# How fast must an electron drift to shed the momentum a field gives it?

An electron in a polar crystal gains momentum from an electric field and passes it to longitudinal optical phonons. Balancing the two rates gives a relation between field and drift velocity. The six problems below build the Thornber–Feynman form of this relation, reduce it to weak coupling, and apply it to a cold polar semiconductor. At each pause, write down your prediction before reading on.

**Conventions.** SI units are used. The electron has band mass $m$ in a parabolic, isotropic band. The $x$ axis points along the electric force, whose magnitude is $eE$, and the drift velocity is $u>0$ along $x$. All phonons have the same frequency $\omega$ and the mean occupation $N=1/(e^{\hbar\omega/k_BT}-1)$. The Fröhlich coupling in a crystal of volume $\Omega$ is

$$H_{\rm int}=\sum_{\mathbf k}\left(V_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+\text{h.c.}\right),\qquad |V_{\mathbf k}|^2=\frac{4\pi\alpha(\hbar\omega)^2}{\Omega k^2}\sqrt{\frac{\hbar}{2m\omega}} .$$

## Problem 1. Balance the momentum

Phonon emission and absorption rates are taken to second order in $V_{\mathbf k}$. The electron's motion is modelled as a drift plus isotropic Gaussian fluctuations, $\mathbf r(t)=ut\,\hat{\mathbf x}+\boldsymbol\xi(t)$, with

$$\langle e^{i\mathbf k\cdot\boldsymbol\xi(t)}e^{-i\mathbf k\cdot\boldsymbol\xi(0)}\rangle=e^{-k^2D(t)/2}.$$

Find the steady-state field.

**Pause and predict.** Absorbing a phonon $\mathbf k$ takes momentum $\hbar\mathbf k$ out of the lattice. Will the absorption term carry a minus sign in the final formula?

### Solution

The emission operator contains $e^{-i\mathbf k\cdot\mathbf r}$, so the emission rate into mode $\mathbf k$ is

$$\Gamma^{\rm em}_{\mathbf k}=\frac{|V_{\mathbf k}|^2}{\hbar^2}(N+1)\int_{-\infty}^{\infty}dt\,e^{-i\omega t}e^{ik_xut}e^{-k^2D(t)/2}.$$

Absorption contains $e^{i\mathbf k\cdot\mathbf r}$, which reverses the sign of $k_x$ in the phase, and the phonon energy enters with the opposite sign:

$$\Gamma^{\rm abs}_{\mathbf k}=\frac{|V_{\mathbf k}|^2}{\hbar^2}N\int_{-\infty}^{\infty}dt\,e^{i\omega t}e^{-ik_xut}e^{-k^2D(t)/2}.$$

In the steady state the force equals the momentum delivered to the lattice per unit time, $eE=\sum_{\mathbf k}\hbar k_x(\Gamma^{\rm em}_{\mathbf k}-\Gamma^{\rm abs}_{\mathbf k})$. In the absorption sum, rename $\mathbf k\to-\mathbf k$. The factor $k_x$ changes sign and cancels the minus:

$$\boxed{eE=\frac1\hbar\sum_{\mathbf k}|V_{\mathbf k}|^2k_x\int_{-\infty}^{\infty}dt\,e^{ik_xut}\left[(N+1)e^{-i\omega t}+Ne^{i\omega t}\right]e^{-k^2D(t)/2}}$$

The two terms therefore enter with a plus sign between them.

## Problem 2. Supply the fluctuations

Let the electron be tied by a spring of constant $K$ to a fictitious mass $M$, with the pair drifting at $u$ and in thermal equilibrium in the co-moving frame. Define $w^2=K/M$ and $v^2=K(1/m+1/M)$. Find $D(t)$.

**Pause and predict.** What must $D(t)$ become when the fictitious mass vanishes?

### Solution

For Gaussian fluctuations, one Cartesian component gives $D(t)=\langle\xi(t)^2+\xi(0)^2-2\xi(t)\xi(0)\rangle$. Split $\xi=R+\frac{M}{m+M}\rho$ into centre of mass and relative coordinate.

The centre of mass moves as $R(t)=R+Pt/(m+M)$. With $RP-PR=i\hbar$ and $\langle P^2\rangle=(m+M)k_BT$, it contributes $(i\hbar t+k_BTt^2)/(m+M)$.

The relative coordinate is an oscillator of frequency $v$ and reduced mass $mM/(m+M)$. Let $n_v=1/(e^{\hbar v/k_BT}-1)$. The definitions give

$$\frac1{m+M}=\frac{w^2}{mv^2},\qquad \left(\frac{M}{m+M}\right)^2\frac{m+M}{mM}=\frac{v^2-w^2}{mv^2}.$$

Hence

$$D(t)=\frac{\hbar}{m}\left\{\frac{w^2}{v^2}\left[it+\frac{k_BT}{\hbar}t^2\right]+\frac{v^2-w^2}{v^3}\left[1-e^{-ivt}+2n_v(1-\cos vt)\right]\right\}.$$

The initial slope is $i\hbar/m$ for every $v$ and $w$: at first the electron responds with its own band mass.

As $M\to0$ at fixed $w$, $v\to w$ and the second bracket drops out. What remains is a free electron, $D(t)=(i\hbar t+k_BTt^2)/m$. We use this free motion, with its assumed thermal spread about $u$, as the weak-coupling form of the model; the force is then proportional to $\alpha$.

## Problem 3. Find the emission threshold

Set $v=w$ and $T=0$. Which phonons can the drifting electron emit?

**Pause and predict.** Is there friction at every drift velocity?

### Solution

Now $N=0$ and $D(t)=i\hbar t/m$. The time integral in Problem 1 becomes

$$2\pi\,\delta\!\left(k_xu-\frac{\hbar k^2}{2m}-\omega\right),$$

which is energy conservation for an electron of velocity $u$ emitting one phonon. Introduce

$$x=\frac{mu^2}{2\hbar\omega},\qquad q=k\sqrt{\frac{\hbar}{2m\omega}},\qquad \mu=\frac{k_x}{k}.$$

The condition is then $2\sqrt x\,q\mu=q^2+1$. Because $\mu\le1$, it requires $q^2-2\sqrt x\,q+1\le0$, so

$$q_-\le q\le q_+,\qquad q_\pm=\sqrt x\pm\sqrt{x-1}.$$

For $x<1$ there is no such $q$ and the force vanishes. Friction starts when the kinetic energy $\tfrac12mu^2$ reaches $\hbar\omega$.

## Problem 4. Do the sum over phonons

Evaluate the force for $x>1$.

**Pause and predict.** The coupling favours small $k$, while each emission removes momentum in proportion to $k_x$. Which function of $q$ will be left to integrate?

### Solution

Replace the sum by $\Omega\int d^3k/(2\pi)^3$. The azimuthal angle gives $2\pi$, and the scaled variables collect all constants in front:

$$eE=2F_0\int_0^\infty dq\,q\int_{-1}^{1}d\mu\,\mu\,\delta(2\sqrt x\,q\mu-q^2-1),\qquad F_0=\sqrt2\,\alpha\omega\sqrt{m\hbar\omega}.$$

The delta function fixes $\mu=(q^2+1)/(2\sqrt x\,q)$ and supplies a factor $1/(2\sqrt x\,q)$. What is left is $q+1/q$:

$$\frac{eE}{F_0}=\frac1{2x}\int_{q_-}^{q_+}\left(q+\frac1q\right)dq=\frac1{2x}\left[\frac{q_+^2-q_-^2}{2}+\ln\frac{q_+}{q_-}\right].$$

Here $q_+^2-q_-^2=4\sqrt{x(x-1)}$. Since $q_+q_-=1$, the logarithm is $2\ln q_+=2\,\mathrm{arccosh}\sqrt x$. Therefore

$$\boxed{eE=\sqrt2\,\alpha\omega\sqrt{m\hbar\omega}\;g(x),\qquad g(x)=\sqrt{1-\frac1x}+\frac{\mathrm{arccosh}\sqrt x}{x}}$$

## Problem 5. Locate the strongest friction

Find the maximum of $g$ and count the steady velocities at a given field.

**Pause and predict.** A faster electron can emit more kinds of phonon. Does the force therefore keep rising?

### Solution

Put $x=\cosh^2y$ with $y>0$. Then

$$g=\tanh y+\frac{y}{\cosh^2y},\qquad \frac{dg}{dy}=\frac{2(1-y\tanh y)}{\cosh^2y}.$$

The product $y\tanh y$ rises steadily from zero, so there is one stationary point, a maximum, at $y_m\tanh y_m=1$. Inserting $\tanh y_m=1/y_m$ gives

$$g_{\max}=\frac1{y_m}+y_m\left(1-\frac1{y_m^2}\right)=y_m.$$

The height of the maximum is the root itself. Numerically $g_{\max}=$ 1.200, at $x_m=\cosh^2y_m=$ 3.277.

Near threshold $g\approx2\sqrt{x-1}$, and for $x\to\infty$ the function falls towards 1. With $E_0=F_0/e$, this settles the count:

| Field | Steady velocities above threshold |
|---|---|
| $0<E\le E_0$ | one |
| $E_0<E<g_{\max}E_0$ | two |
| $E=g_{\max}E_0$ | one |
| $E>g_{\max}E_0$ | none |

In the last case the field supplies momentum faster than this model can pass it to the phonons at any drift velocity.

The friction $g(x)$ at $T=0$ and $v=w$ is compared here with the two constant fields that divide the table, $E_0$ and $g_{\max}E_0$. A horizontal line drawn between these two levels cuts the curve twice, once on the steep rise and once on the slow fall. A line below $E_0$ cuts only the rise, because the falling side approaches $E_0$ from above.

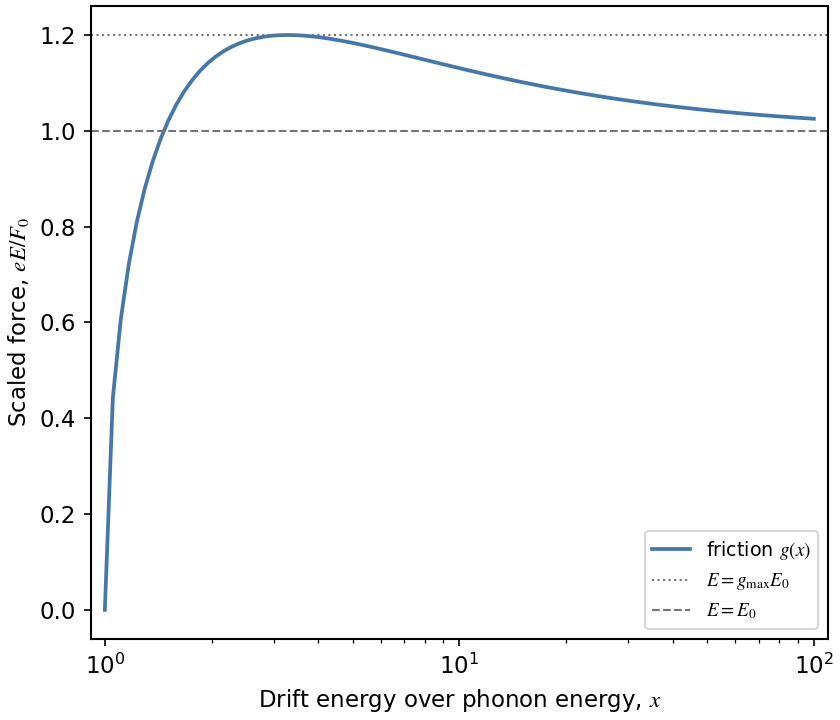

## Problem 6. Streaming in a cold polar semiconductor

Consider a model drift region in a polar semiconductor at 4 K. Its assumed parameters are a band mass of 0.07 free-electron masses, a phonon energy $\hbar\omega$ of 35 meV, a high-frequency dielectric constant $\varepsilon_\infty$ of 11 and a static one $\varepsilon_s$ of 13. The applied field is 6000 V/cm. Find the drift velocity and the largest field that permits a steady state, using the zero-temperature result. Then test that result against the thermal motion.

**Pause and predict.** Will the drift energy lie far above one phonon energy, or near it?

### Solution

**Coupling.** The Fröhlich constant is

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\sqrt{\frac{m}{2\hbar\omega}},$$

which gives $\alpha=$ 0.0730. This is below one tenth, and the weak-coupling form of the model is used.

**Field scale.** The unit of field is $E_0=$ 6480 V/cm. The largest field with a steady state is $g_{\max}E_0=$ 7770 V/cm.

**Drift velocity.** The applied field is below $E_0$, so there is one solution. Solving $g(x)=E/E_0=$ 0.927 gives $x=$ 1.35, hence

$$u=\sqrt{\frac{2x\hbar\omega}{m}},$$

with the value 4.88 × 10⁵ m/s. The threshold velocity, at $x=1$, is 4.19 × 10⁵ m/s. The drift energy is $x$ phonon energies, so it lies between one and two of them.

**Is the motion streaming?** Call the motion streaming when the thermal velocity spread along one axis, $\sqrt{k_BT/m}$, is small compared with $u$. Here their ratio is 0.0604, below one tenth.

**Pause and predict.** Some electrons are now slower than $u$ and some faster. Will this spread raise or lower the friction at the same $u$?

**Thermal test.** Keep $v=w$ but restore the temperature in Problems 1 and 2. With $\theta=k_BT/\hbar\omega$, the term $k_BTt^2/m$ in $D(t)$ turns the delta function into a Gaussian. The force is $F_0g_T(x)$, where

$$g_T(x)=\frac1{\sqrt{\pi\theta}}\int_0^\infty dq\int_{-1}^{1}d\mu\,\mu\left[(N+1)e^{-(\sqrt x\mu-a_+)^2/\theta}+Ne^{-(\sqrt x\mu-a_-)^2/\theta}\right]$$

and $a_\pm=\frac12(q\pm1/q)$. At the drift velocity found above, $g_T/g=$ 0.9636. At $x_m$ the ratio is 0.9978. The spread lowers the friction at both velocities, by less than one tenth.

For this model, a field of 6000 V/cm thus holds the electron in steady drift at $x=$ 1.35 in the zero-temperature, weak-coupling relation. Holding the same velocity at 4 K takes the slightly smaller field $E\,g_T/g=$ 5780 V/cm.